Direct tunnelling at fixed EOT: ranking dielectrics, choosing an alloy and judging a stack

Candidate dielectrics for a DRAM capacitor are compared here at equal capacitance per area, that is, at equal equivalent oxide thickness (EOT). A larger dielectric constant permits a thicker film, while a larger barrier or tunnelling mass makes the electron wave decay faster. The derivation below combines these effects into one figure of merit, finds the correction from the pre-exponential factor, and applies both to a TiO2-based film between Ru electrodes.

1. Premises and conventions

The dielectric constant k is relative to vacuum, e is the positive elementary charge, h = 2πħ, and all logarithms are natural. A prime means a derivative with respect to composition x. The premises are:

(a) The film is uniform, with thickness t and a dielectric constant k that depends on neither thickness nor field.

(b) At zero bias the barrier is flat. Its height φ is measured from the electrode Fermi level to the conduction-band edge of the film. Fixed charge and image forces are left out.

(c) In the barrier the electron has an isotropic, parabolic effective mass m.

(d) The wave vector q parallel to the film is conserved. The electrodes supply one incoming channel per spin for every q, and the integral over q is extended to infinity.

(e) The transmission probability is the WKB exponential with unit prefactor, also at the interfaces.

(f) Bias V and temperature T both tend to zero. Current by other mechanisms, such as hopping through defects, is left out.

2. Thickness at fixed EOT

The capacitance per area of the film is ε0 k/t. EOT is the thickness of a reference layer with the same capacitance per area and the conventional dielectric constant k_ref = 3.9. Equating ε0 k/t and ε0 k_ref/EOT gives

t = k EOT/k_ref.   (1)

At fixed EOT, the physical thickness is therefore proportional to k.

3. Decay of the wave in the barrier

At the Fermi level the electron energy lies φ below the conduction-band edge. With parallel wave vector q and decay constant κ_q normal to the film, the parabolic band gives

ħ²(q² − κ_q²)/(2m) = −φ.

Solving for the decay constant,

κ_q = √(κ² + q²), with κ = √(2mφ)/ħ.   (2)

The wave amplitude falls by exp(−κ_q t) across the film. Probability is the square of amplitude, so the transmission is exp(−2κ_q t). It is largest at q = 0, where its exponent has the magnitude

S = 2κt = 2t √(2mφ)/ħ.   (3)

Inserting equation (1) gives

S = A F, with A = 2√2 EOT/(ħ k_ref) and F = k √(mφ).   (4)

The factor A is common to all dielectrics at the same EOT. All material dependence of the exponent is in F, the figure of merit.

For numerical work, let f = k √(m φ), with m in units of the free-electron mass and φ in eV. Then S = a EOT f, with a = 2.63 per nm.

4. The pre-exponential factor

The current is a sum over channels. In one channel, electrons in an energy interval dE arrive with current e v dk_z/(2π), where v = (1/ħ) dE/dk_z. This equals e dE/h. There are two spins and d²q/(2π)² parallel states per area.

At zero temperature, a small bias opens an energy window of width e·V in which states are filled on one side and empty on the other. The current density is therefore

J = (2e²V/h) ∫ d²q/(2π)² exp(−2κ_q t).

In polar coordinates d²q = 2πq dq. Substituting s = √(κ² + q²), for which s ds = q dq, turns the conductance per area g = J/V into

g = (e²/(πh)) ∫ s exp(−2ts) ds, with s from κ to infinity.

Integration by parts gives

∫ s exp(−2ts) ds = exp(−2κt) [κ/(2t) + 1/(4t²)] = exp(−S) (1 + S)/(4t²).

Hence

g = e² (1 + S) exp(−S)/(4πh t²).   (5)

With equation (1) this becomes

g = B exp(−L), with B = e² k_ref²/(4πh EOT²) and L = 2 ln k + S − ln(1 + S).   (6)

B is the same for all candidates at fixed EOT. The expression "ln J = constant − S" thus leaves out two material-dependent terms, 2 ln k and ln(1 + S). The quantity L includes them, and a larger L means less leakage.

The low-bias and low-temperature premises can now be given a scale. Since S is proportional to √φ, dS/dφ = S/(2φ). An energy shift ε in the barrier height therefore changes S by εS/(2φ) to first order. Treating the transmission as constant over the bias and thermal windows requires e·V and k_B T to be small compared with

E_s = 2φ/S.   (7)

5. When F gives the right ranking

Take dielectrics 1 and 2 at the same EOT, with F1 > F2 and hence S1 > S2. Equation (6) gives

ln(g2/g1) = L1 − L2 = (S1 − S2) − ln[(1 + S1)/(1 + S2)] + 2 ln(k1/k2).   (8)

Case 1: k1 ≥ k2. The function S − ln(1 + S) has derivative S/(1 + S), which is positive. The first two terms of equation (8) therefore have a positive sum, and the last term is not negative. Dielectric 1 leaks less at every EOT.

Case 2: k1 < k2. Dielectric 1 is now the thinner film, and the last term works against it. Because S1 > S2, the ratio (1 + S1)/(1 + S2) is smaller than S1/S2 = F1/F2. A sufficient condition for dielectric 1 to leak less is therefore

A(F1 − F2) ≥ ln(F1/F2) + 2 ln(k2/k1).   (9)

The left side grows in proportion to EOT while the right side stays fixed. For any two dielectrics with F1 > F2, the ranking by F thus holds once EOT is large enough. Condition (9) gives an EOT that suffices.

6. Optimal composition of an alloy

Let k, m and φ be smooth positive functions of composition x. From F = k √(mφ),

ln F = ln k + ½ ln m + ½ ln φ.

Setting its derivative to zero and multiplying by 2 gives the condition for an interior stationary point of the exponent:

2k'/k + m'/m + φ'/φ = 0.   (10)

A relative change in k counts twice as much as the same relative change in m or φ, because k enters F directly and the other two enter under a square root.

For the full conductance, the quantity to maximise is L. Since S' = S F'/F at fixed EOT,

L' = 2k'/k + [S²/(1 + S)] F'/F.   (11)

Setting L' = 0 gives

k'/k + m'/(2m) + φ'/(2φ) = −[2(1 + S)/S²] k'/k.   (12)

The right side tends to zero as S grows, which recovers equation (10).

7. Closed form for a linear alloy

Suppose m is independent of x, and

k = k0 − Δk x, φ = φ0 + Δφ x, with Δk > 0 and Δφ > 0.

Here x runs from 0 to 1, and k stays positive. Equation (10) becomes

Δφ/(φ0 + Δφ x) = 2Δk/(k0 − Δk x).

Cross-multiplication gives Δφ k0 − ΔφΔk x = 2Δk φ0 + 2ΔkΔφ x, so

x* = k0/(3Δk) − 2φ0/(3Δφ).   (13)

The second derivative of ln F is −(Δk/k)² − ½(Δφ/φ)², which is negative. The stationary point is therefore the single maximum of F, provided that x* lies between 0 and 1. A positive x* requires Δφ/φ0 > 2Δk/k0: at the start of alloying, the relative gain in barrier must exceed twice the relative loss in k.

Next comes the maximum of L. Write a_k = Δk/k and b = Δφ/φ. Differentiating equation (11) gives

L'' = −2a_k² − [S²/(1 + S)](a_k b + b²/4) + [S²/(1 + S)²](b/2 − a_k)².

Since (b/2 − a_k)² is smaller than a_k² + b²/4, the last term is smaller than a_k² + [S²/(1 + S)] b²/4. It follows that L'' < −a_k². L is therefore concave and has at most one stationary point.

At x*, F' = 0 and equation (11) gives L' = −2Δk/k < 0. The least-leakage composition x_L therefore lies below x*: the prefactor favours the thicker film, which has the larger k.

To estimate the shift, use Δφ/φ = 2Δk/k at x*. The second derivative of ln F there is −3(Δk/k*)², where k* is k at x*. To first order, F'/F at x_L is −3(Δk/k*)²(x_L − x*). Evaluating the right side of equation (12) at x* then gives

x_L ≈ x* − (2/3) [(1 + S*)/S*²] k*/Δk,   (14)

where S* is S at x*.

8. Layers in a stack

For layers i in series, the inverse capacitances add, so EOT = Σ k_ref t_i/k_i. Write EOT_i = k_ref t_i/k_i for the contribution of one layer and w_i = EOT_i/EOT for its share. The shares add to 1.

The WKB exponent at q = 0 is twice the integral of κ through the stack. For piecewise flat barriers the integral is a sum, so the exponents add:

S_stack = Σ 2κ_i t_i = A Σ w_i F_i.   (15)

The figure of merit of a stack is the average of the layer values, weighted by EOT share and not by physical thickness. An average cannot exceed its largest member. At fixed total EOT, the exponent of a stack is therefore no larger than that of a single film made from its best layer.

An alloy follows a different rule. Its F is built from its own k, m and φ, and equation (13) shows that F can have a maximum between the end members.

9. Numerical illustration: a TiO2-based film between Ru electrodes

Consider an alloy of rutile TiO2 with a second oxide, at an EOT of 0.2 nm. The rutile c axis is normal to the electrodes. The compiled static dielectric constant parallel to c is 170 (Crystal data cards; temperature not stated), and the film is assumed to have this bulk value at x = 0.

The other parameters are assumed and define a model:

Dielectric constant at x = 1: 20
Barrier from the Ru Fermi level at x = 0: 0.8 eV
Barrier at x = 1: 3.5 eV
Tunnelling mass at every x: 0.3 free-electron masses

Between the end members k and φ are assumed linear in x. Hence Δk = 150 and Δφ = 2.70 eV.

Step 1, the film without the second oxide. Equation (1) gives a thickness of 8.72 nm. The figure of merit is f = 83.3, and the exponent is S = 43.8. Equation (5) gives a conductance per area of 1.79 × 10⁻¹¹ A/(V cm²).

Step 2, the composition with the largest exponent. Equation (13) gives x* = 0.180. There k = 143, φ = 1.29 eV and f = 88.8, so S* = 46.7. The dielectric constant has fallen, but the higher barrier more than compensates in the exponent.

Step 3, the check on the ranking. Between x* and x = 0, the left side of condition (9) is 2.91 and the right side is 0.411. The condition is met, so the film at x* leaks less than the film at x = 0 although it is thinner.

Step 4, the composition with the least leakage. At x = 0 the derivative L' is positive, and at x* it is negative, so the maximum of L lies between them. Solving L' = 0 numerically gives x_L = 0.167. The estimate (14) gives 0.166.

Step 5, the benefit. At x_L the film is 7.44 nm thick and its conductance per area is 1.45 × 10⁻¹² A/(V cm²). This is lower than at x = 0 by a factor of 12.4.

Alloy films of varying composition are compared with the film without the second oxide in the plot of conductance per area, with the EOT fixed at 0.2 nm and the tunnelling mass at 0.3 free-electron masses. The alloy conductance falls to its minimum at x_L and then rises again. With too much of the second oxide, the alloy leaks more than the film at x = 0.

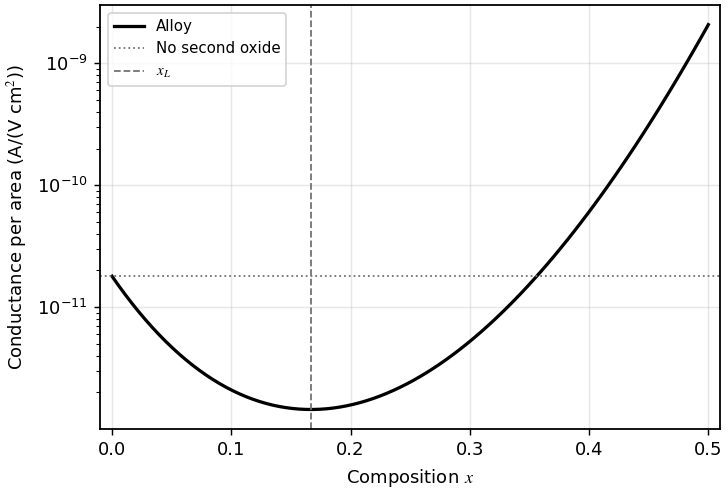

Step 6, layers instead of an alloy. Let the two end members form separate layers, each contributing half of the same EOT. The second oxide alone has f = 20.5. Equation (15) then gives S_stack = 27.3, compared with 43.8 for the film without the second oxide. In this model, layering lowers the exponent while alloying at x* raises it.

Step 7, the range of bias and temperature. Equations (3) and (7) give E_s = ħ√φ/(t√(2m)), which rises as φ rises and t falls. Along this alloy series it is therefore smallest at x = 0, where it equals 36.6 meV. The conductances above apply when e·V and k_B T are both small compared with this energy; for temperature, this means T well below 424 K.

Within the stated model, the least-leakage film at an EOT of 0.2 nm has the composition x_L = 0.167.